# Cost of the stepwise four-index transformation

## 1. Premises and conventions

**Basis and orbitals.** Take $N$ real, linearly independent basis functions $\chi_\mu$, labelled $\mu,\nu,\lambda,\sigma$. A closed-shell restricted Hartree–Fock calculation in this basis gives $N$ real orthonormal orbitals

$$\phi_p=\sum_{\mu=1}^{N}C_{\mu p}\,\chi_\mu . \tag{1}$$

Of these, $O$ are doubly occupied (labels $i,j$) and $V=N-O$ are virtual (labels $a,b$). The labels $p,q,r,s$ run over all orbitals. Assume $1\le O\le V$. The letter $O$ denotes this number throughout and is not an order symbol. The matrix $C$ splits into an $N\times O$ block $C_{\mathrm o}$ and an $N\times V$ block $C_{\mathrm v}$.

**Integrals.** In atomic units and chemists' notation,

$$(\mu\nu|\lambda\sigma)=\iint \frac{\chi_\mu(\mathbf r_1)\chi_\nu(\mathbf r_1)\,\chi_\lambda(\mathbf r_2)\chi_\sigma(\mathbf r_2)}{|\mathbf r_1-\mathbf r_2|}\,d^3r_1\,d^3r_2 . \tag{2}$$

A Latin label in any slot means that the orbital replaces the basis function there. The functions are real and the kernel is symmetric in the two electrons, so

$$(\mu\nu|\lambda\sigma)=(\nu\mu|\lambda\sigma)=(\mu\nu|\sigma\lambda)=(\lambda\sigma|\mu\nu). \tag{3}$$

**Cost model.**

- **P1.** The unit of cost is the multiply-add, $t\leftarrow t+uv$. A sum of $n$ products, accumulated from zero, costs $n$ units.
- **P2.** The integrals (2) and the matrix $C$ are given. Their evaluation and the movement of data are not counted.
- **P3.** All arrays are treated as dense: every element is processed, with no use of zeros or of the symmetry (3). Section 8 relaxes this premise.
- **P4.** Matrices are multiplied by the row-times-column rule. An $m\times n$ matrix times an $n\times l$ matrix has $ml$ elements of $n$ products each and costs $mnl$.

## 2. The direct sum

Insert (1) into each of the four slots of (2). The sums are finite, so they can be taken outside the integral:

$$(pq|rs)=\sum_{\mu\nu\lambda\sigma}C_{\mu p}C_{\nu q}C_{\lambda r}C_{\sigma s}\,(\mu\nu|\lambda\sigma). \tag{4}$$

There are $N^4$ target integrals, and each is a sum of $N^4$ terms. Evaluated as written, (4) therefore has

$$N^4\cdot N^4=N^8\ \text{terms}. \tag{5}$$

Each term is a product of five factors. It takes three plain multiplications and one multiply-add, so the direct sum contains $4N^8$ multiplications.

Part of this work is repeated. The product $C_{\mu p}(\mu\nu|\lambda\sigma)$ does not depend on $q$, $r$ or $s$, yet it is formed again for each of their $N^3$ combinations.

**Grouping into pairs.** Treat $(\mu\nu)$ as one index and $(\lambda\sigma)$ as another, and define the $N^2\times N^2$ matrices

$$G_{\mu\nu,\lambda\sigma}=(\mu\nu|\lambda\sigma),\qquad U_{\mu\nu,pq}=C_{\mu p}C_{\nu q}.$$

Then (4) is the matrix product $U^{\mathsf T}GU$. By P4 its two multiplications cost $2(N^2)^3=2N^6$, after $N^4$ multiplications to form $U$. This count treats $U$ as a general matrix. The next step uses the fact that $U=C\otimes C$ is itself a product.

## 3. Four quarter transformations

Each coefficient in (4) carries a single summation index. By the distributive law it can be taken outside the sums over the other three:

$$(pq|rs)=\sum_\sigma C_{\sigma s}\Big[\sum_\lambda C_{\lambda r}\Big[\sum_\nu C_{\nu q}\Big[\sum_\mu C_{\mu p}\,(\mu\nu|\lambda\sigma)\Big]\Big]\Big].$$

Evaluate the brackets from the inside out, and store each for all values of its free indices:

$$\begin{aligned}
(p\nu|\lambda\sigma)&=\sum_\mu C_{\mu p}\,(\mu\nu|\lambda\sigma),\\
(pq|\lambda\sigma)&=\sum_\nu C_{\nu q}\,(p\nu|\lambda\sigma),\\
(pq|r\sigma)&=\sum_\lambda C_{\lambda r}\,(pq|\lambda\sigma),\\
(pq|rs)&=\sum_\sigma C_{\sigma s}\,(pq|r\sigma).
\end{aligned} \tag{6}$$

Each line replaces one basis index by an orbital index and is called a *quarter transformation*. Substituting each line into the next returns (4) term by term, so the factorisation introduces no approximation.

Each line produces $N^4$ numbers, and each number is a sum of $N$ products. By P1 a line costs $N^5$, and the full transformation costs

$$W_{\text{full}}=4N^5 . \tag{7}$$

The number of multiplications has fallen from $4N^8$ to $4N^5$, by the factor $N^3$. The ratio to the pair scheme is $4N^5/(2N^6)=2/N$, so the quarter steps are cheaper for $N>2$. Unlike the direct sum, the scheme (6) passes an intermediate array of $N^4$ numbers from each line to the next.

## 4. Restricted targets in an arbitrary order

Now let each of the four target indices run over a subset of the orbitals. Finite sums can be interchanged, so the four slots may be transformed in any of the $4!=24$ orders with the same result. The cost depends on the order, because the intermediates differ in size.

Fix an order, and let $m_k\le N$ be the number of orbitals needed in the slot that is transformed in step $k$, for $k=1,\dots,4$.

1. Before step $k$ the array has $k-1$ orbital indices, with ranges $m_1,\dots,m_{k-1}$, and $5-k$ basis indices of range $N$.
2. Take the basis index to be transformed as the row index, and combine the other three into a column index. The array becomes an $N\times L_k$ matrix with $L_k=m_1\cdots m_{k-1}N^{4-k}$. An empty product equals 1.
3. Step $k$ multiplies this matrix from the left by the $m_k\times N$ matrix formed from the required columns of $C$, transposed.

By P4 the cost of the step is $m_kNL_k$, that is,

$$w_k=m_1\cdots m_k\,N^{5-k}. \tag{8}$$

Its output has $m_kL_k=w_k/N$ elements. The sum over the four steps is

$$W(m_1,m_2,m_3,m_4)=m_1N^4+m_1m_2N^3+m_1m_2m_3N^2+m_1m_2m_3m_4N . \tag{9}$$

Setting every $m_k=N$ recovers (7). Two consequences follow from (8).

- Successive steps are in the ratio $w_{k+1}/w_k=m_{k+1}/N\le1$. In any order, no step costs more than the one before it.
- The last step contains the product of all four ranges, so its cost is the same in every order.

## 5. The cheapest order

**Claim.** The cost (9) is least when the ranges are taken in ascending order, $m_1\le m_2\le m_3\le m_4$, and greatest when they are taken in descending order.

**Proof.** Exchange the slots treated in steps $k$ and $k+1$. The cost $w_l$ depends on the order through the product $m_1\cdots m_l$. For $l<k$ this product contains neither of the exchanged ranges, and for $l>k$ it contains both. In either case $w_l$ is unchanged. In $w_k$ the factor $m_k$ is replaced by $m_{k+1}$. Hence

$$W_{\text{after}}-W_{\text{before}}=m_1\cdots m_{k-1}\,N^{5-k}\,(m_{k+1}-m_k). \tag{10}$$

The prefactor is positive. If $m_k>m_{k+1}$, the exchange lowers the cost.

An order that is not ascending has at least one such adjacent pair. Exchanging it reduces by one the number of pairs in which a larger range precedes a smaller one. After finitely many exchanges the order is ascending, and the cost has fallen at each exchange. All ascending orders have the same sequence of ranges and therefore the same cost, which is the minimum. The same argument with the inequalities reversed gives the maximum. ∎

The claim compares the 24 sequences of quarter transformations under P1–P4. It is a minimum within this class.

## 6. The block $(ia|jb)$

Take as the target the $O^2V^2$ integrals with one occupied and one virtual orbital on each electron. For canonical orbitals with energies $\varepsilon_p$, and with every virtual level above every occupied one, the closed-shell second-order Møller–Plesset correlation energy is

$$E^{(2)}=\sum_{ijab}\frac{(ia|jb)\,\big[2(ia|jb)-(ib|ja)\big]}{\varepsilon_i+\varepsilon_j-\varepsilon_a-\varepsilon_b}. \tag{11}$$

The integral $(ib|ja)$ is another element of the same block, so this block supplies all the integrals in (11). Its direct evaluation from (4) has $O^2V^2N^4$ terms.

The four ranges are $O,O,V,V$, with $O\le V$. By Section 5 the occupied indices go first. In the order $i,j,a,b$ the steps and their costs (8) are

$$\begin{aligned}
(i\nu|\lambda\sigma)&=\sum_\mu C_{\mu i}\,(\mu\nu|\lambda\sigma), & w_1&=ON^4,\\
(i\nu|j\sigma)&=\sum_\lambda C_{\lambda j}\,(i\nu|\lambda\sigma), & w_2&=O^2N^3,\\
(ia|j\sigma)&=\sum_\nu C_{\nu a}\,(i\nu|j\sigma), & w_3&=O^2VN^2,\\
(ia|jb)&=\sum_\sigma C_{\sigma b}\,(ia|j\sigma), & w_4&=O^2V^2N.
\end{aligned} \tag{12}$$

The total is

$$\boxed{W_{\min}=ON^4+O^2N^3+O^2VN^2+O^2V^2N} \tag{13}$$

The energy sum (11) has $O^2V^2=w_4/N$ terms, fewer by a factor $N$ than the multiply-adds of the last step.

**The other orders.** Exchanging $i$ with $j$, or $a$ with $b$, leaves the sequence of ranges unchanged. The 24 orders therefore fall into six patterns of four orders each. Put $D=V-O\ge0$. By (10), moving a virtual index one place ahead of an occupied index adds

- $DON^3$ for $OOVV\to OVOV$ (exchange at $k=2$);
- $DOVN^2$ for $OVOV\to OVVO$ ($k=3$);
- $DN^4$ for $OVOV\to VOOV$ ($k=1$);
- $DOVN^2$ for $VOOV\to VOVO$ ($k=3$);
- $DVN^3$ for $VOVO\to VVOO$ ($k=2$).

Adding these increments gives the excess of each pattern over (13).

| Pattern | Example order | $W-W_{\min}$ |
|---|---|---|
| $OOVV$ | $i,j,a,b$ | $0$ |
| $OVOV$ | $i,a,j,b$ | $DON^3$ |
| $OVVO$ | $i,a,b,j$ | $DON^2(N+V)$ |
| $VOOV$ | $a,i,j,b$ | $DN^3(N+O)$ |
| $VOVO$ | $a,i,b,j$ | $DN^2(N^2+ON+OV)$ |
| $VVOO$ | $a,b,i,j$ | $DN^2(N+O)(N+V)$ |

For $V>O$ the cost rises from each row to the next. The fourth row exceeds the third by $DN^2(N^2-OV)>0$, and every other pair of neighbouring rows differs by one of the increments above. For $V=O$ all orders cost the same.

The second row finishes both indices of electron 1 before starting on electron 2. Its second step costs $OVN^3$ in place of $O^2N^3$, which accounts for its whole excess.

## 7. The first step dominates

Define the occupied and virtual fractions

$$x=\frac ON,\qquad y=\frac VN=1-x .$$

The premise $1\le O\le V$ gives $0<x\le\tfrac12$ and $\tfrac12\le y<1$. Dividing the costs in (12) by $w_1$,

$$w_1:w_2:w_3:w_4=1:x:xy:xy^2 .$$

The last three steps form a geometric series with ratio $y$. Since $x=1-y$,

$$\frac{w_2+w_3+w_4}{w_1}=x\,(1+y+y^2)=1-y^3<1 . \tag{14}$$

**The first step costs more than the other three together.** Adding $w_1$ puts (13) in closed form:

$$W_{\min}=ON^4\,(2-y^3)=ON\,(2N^3-V^3). \tag{15}$$

The range of $y$ then bounds the total on both sides:

$$ON^4<W_{\min}\le\tfrac{15}{8}\,ON^4 .$$

The share of the first step is

$$\frac{w_1}{W_{\min}}=\frac1{2-y^3}\ge\frac8{15}, \tag{16}$$

with equality at $O=V$. The share increases with $y$ and tends to 1 as $x\to0$. The identity $3x-(1-y^3)=x^2(3-x)>0$ shows that the last three steps together cost less than $3x$ times the first.

Four consequences follow from (15).

- **Larger system at fixed $x$.** Here $W_{\min}=x(2-y^3)N^5$. The choice of order changes the prefactor, and the power of $N$ remains five.
- **Larger basis at fixed $O$.** Here $y\to1$ as $N\to\infty$, so $W_{\min}/(ON^4)\to1$. The cost grows as the fourth power of $N$.
- **Block against full transformation.** Division by (7) gives $W_{\min}/W_{\text{full}}=x(2-y^3)/4$.
- **Worst against best order.** For the pattern $VVOO$, (9) gives $W_{\max}=N^5(y+y^2+xy^2+x^2y^2)$. As $x\to0$ the bracket tends to 2, so $x\,W_{\max}/W_{\min}\to2$. In this limit the worst order is dearer by the factor $2N/O$.

Dividing (9) by $N^5$ makes the cost of each pattern a function of $x$ alone, plotted here on logarithmic axes with marks for the full transformation (7) and for the example of Section 10 at $x$ = 0.100. As $x\to0$, the three patterns that begin with an occupied index fall in proportion to $x$, while the three that begin with a virtual index level off at $N^5$ or $2N^5$. The pattern $OOVV$ is the lowest throughout, and all six curves meet at $x=\tfrac12$, where $O=V$.

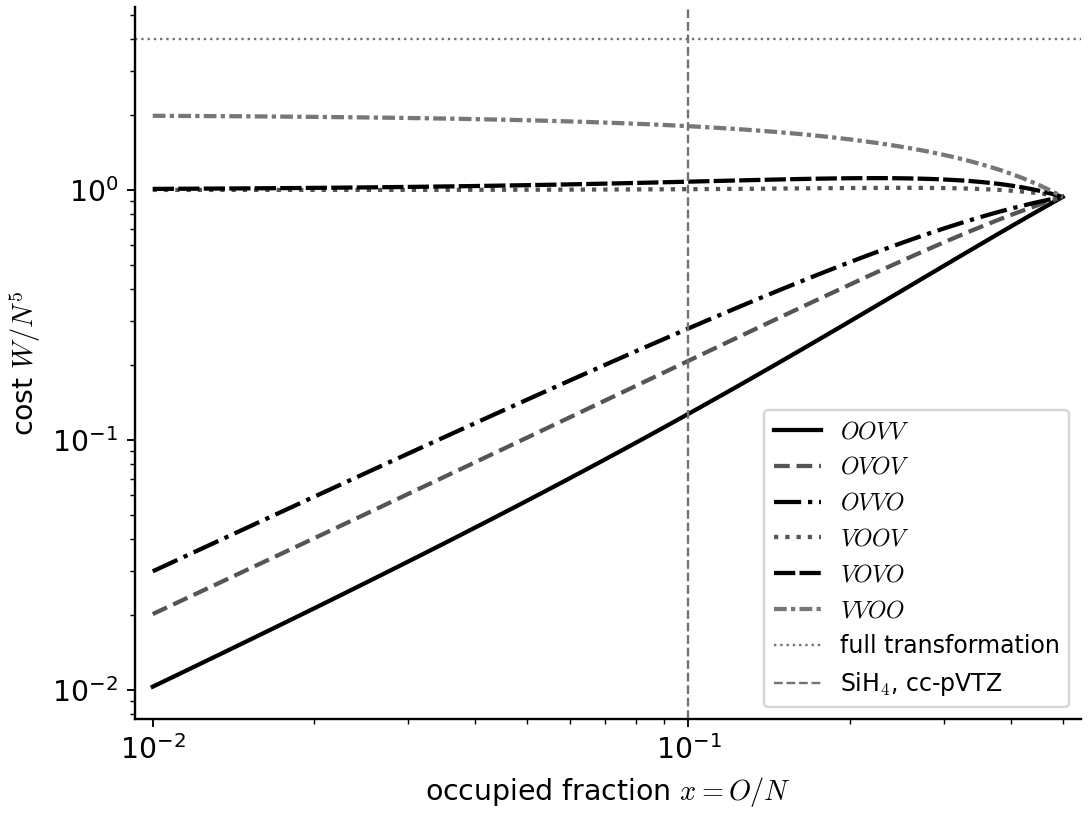

## 8. Storage, symmetry and zeros

### Storage

The outputs of the four steps (12) have $ON^3$, $O^2N^2$, $O^2VN$ and $O^2V^2$ elements. The first and largest of them need not be held as a whole, because $\nu$ and $\sigma$ are spectators in steps 1 and 2.

For each fixed pair $(\nu,\sigma)$ define the $N\times N$ matrix $M^{\nu\sigma}_{\mu\lambda}=(\mu\nu|\lambda\sigma)$. The first two steps become

$$(i\nu|j\sigma)=\big[C_{\mathrm o}^{\mathsf T}M^{\nu\sigma}C_{\mathrm o}\big]_{ij}. \tag{17}$$

By P4 this costs $ON^2+O^2N$ for one pair. The $N^2$ pairs together cost $w_1+w_2$.

In steps 3 and 4 the spectators are $i$ and $j$. For each fixed pair $(i,j)$ define $K^{ij}_{\nu\sigma}=(i\nu|j\sigma)$. Then

$$(ia|jb)=\big[C_{\mathrm v}^{\mathsf T}K^{ij}C_{\mathrm v}\big]_{ab}. \tag{18}$$

This costs $VN^2+V^2N$ for one pair, and $w_3+w_4$ for the $O^2$ pairs.

Let the matrices $M^{\nu\sigma}$ be supplied one at a time, and let each result (18) overwrite its $K^{ij}$. The transformation then holds $O^2N^2$ numbers, plus work matrices of at most $N^2$ elements each. Its cost is still (13).

### Permutational symmetry

Keep the order $i,j,a,b$, store the output of step 1, and use (3). Two relations survive in the intermediates:

$$(i\nu|\lambda\sigma)=(i\nu|\sigma\lambda),\qquad (i\nu|j\sigma)=(j\sigma|i\nu).$$

The first holds because step 1 leaves electron 2 untouched. The second follows from exchanging the two electrons, and it carries over to $(ia|jb)=(jb|ia)$.

It therefore suffices to do step 1 for the $N(N+1)/2$ pairs with $\lambda\ge\sigma$, at a cost of $ON^2$ each. Steps 2 to 4 are needed for the $O(O+1)/2$ pairs with $i\ge j$, at a cost of $N^3+VN^2+V^2N$ each. With $O(N^2+VN+V^2)=N^3-V^3$, the total for this scheme is

$$W_{\text{sym}}=\tfrac12\,ON^3(N+1)+\tfrac12\,(O+1)\,N\,(N^3-V^3). \tag{19}$$

Relative to (12), step 1 is multiplied by $(N+1)/(2N)$ and the other steps by $(O+1)/(2O)$. Both factors tend to $\tfrac12$ as the system grows at fixed $x$, so the power of $N$ is unchanged.

### Vanishing integrals

Suppose that a fraction $f>0$ of the $N^4$ integrals is nonzero, the others being zero or set to zero by screening. Skip the zeros in step 1, treat the intermediates as dense, and make no use of (3).

Each nonzero integral contributes to $O$ elements of $(i\nu|\lambda\sigma)$, so step 1 costs $fON^4$. The other steps are unchanged. By (14), the first step now outweighs the other three together if and only if

$$f>1-y^3 . \tag{20}$$

In any order the first term of (9) is multiplied by $f$. The difference (10) for $k=1$ acquires the same positive factor and keeps its sign, so occupied indices still go first.

## 9. Result

For real orbitals, $N=O+V$, $1\le O\le V$ and the cost model P1–P4:

- Four quarter transformations replace the $N^8$ terms of the direct sum by $4N^5$ multiply-adds.
- For $(ia|jb)$, transforming the occupied indices first is the cheapest of the 24 orders, at the cost (13).
- The first step, $ON^4$, makes up the fraction $1/(2-y^3)$ of that cost, which is more than half.

## 10. Illustration: SiH₄ in cc-pVTZ

**Dimensions.** Take as given the contracted shells of the cc-pVTZ basis: $5s\,4p\,2d\,1f$ on Si and $3s\,2p\,1d$ on H. Use spherical-harmonic functions, $2l+1$ for a shell of angular momentum $l$. This gives 34 functions on Si and 14 on each H, so $N$ = 90.

The nuclear charges are 14 for Si and 1 for H, so the neutral molecule has 18 electrons. For a closed shell with all orbitals included, $O$ = 9 and $V$ = 81. The fractions are $x$ = 0.100 and $y$ = 0.900. Under P1–P4 these dimensions fix every count, and neither the geometry nor the values of the integrals enter.

**Full transformation.** The direct sum has $N^8$ = 4.30 × 10¹⁵ terms. The pair scheme takes $2N^6$ = 1.06 × 10¹² multiply-adds. The four quarter transformations take $4N^5$ = 2.36 × 10¹⁰.

**The block $(ia|jb)$.** Its direct sum has 3.49 × 10¹³ terms. The steps (12) give the following counts.

| Step | Index | Multiply-adds | Share (%) | Output elements |
|---|---|---|---|---|
| 1 | $i$ | 5.90 × 10⁸ | 78.7 | 6.56 × 10⁶ |
| 2 | $j$ | 5.90 × 10⁷ | 7.9 | 6.56 × 10⁵ |
| 3 | $a$ | 5.31 × 10⁷ | 7.1 | 5.90 × 10⁵ |
| 4 | $b$ | 4.78 × 10⁷ | 6.4 | 5.31 × 10⁵ |

The total is $W_{\min}$ = 7.51 × 10⁸ multiply-adds. The last three steps together cost $1-y^3$ = 0.271 times the first. By (20), this number is also the fraction of nonzero integrals above which the first step outweighs the rest.

**Dependence on the order.** Equation (9) gives the cost of each pattern.

| Pattern | Multiply-adds | $W/W_{\min}$ |
|---|---|---|
| $OOVV$ | 7.51 × 10⁸ | 1 |
| $OVOV$ | 1.22 × 10⁹ | 1.63 |
| $OVVO$ | 1.65 × 10⁹ | 2.20 |
| $VOOV$ | 5.95 × 10⁹ | 7.92 |
| $VOVO$ | 6.37 × 10⁹ | 8.49 |
| $VVOO$ | 1.06 × 10¹⁰ | 14.2 |

**Storage and symmetry.** The scheme (17)–(18) holds $O^2N^2$ = 6.56 × 10⁵ numbers, against $N^4$ = 6.56 × 10⁷ for one intermediate of the full transformation (6). The symmetric scheme (19) takes 3.87 × 10⁸ multiply-adds, or 0.516 of $W_{\min}$.

For SiH₄ in cc-pVTZ under P1–P4, the order $i,j,a,b$ is thus cheaper than the full transformation by a factor of 31.5 and cheaper than the order $a,b,i,j$ by a factor of 14.2. Its first step carries 78.7 % of the work.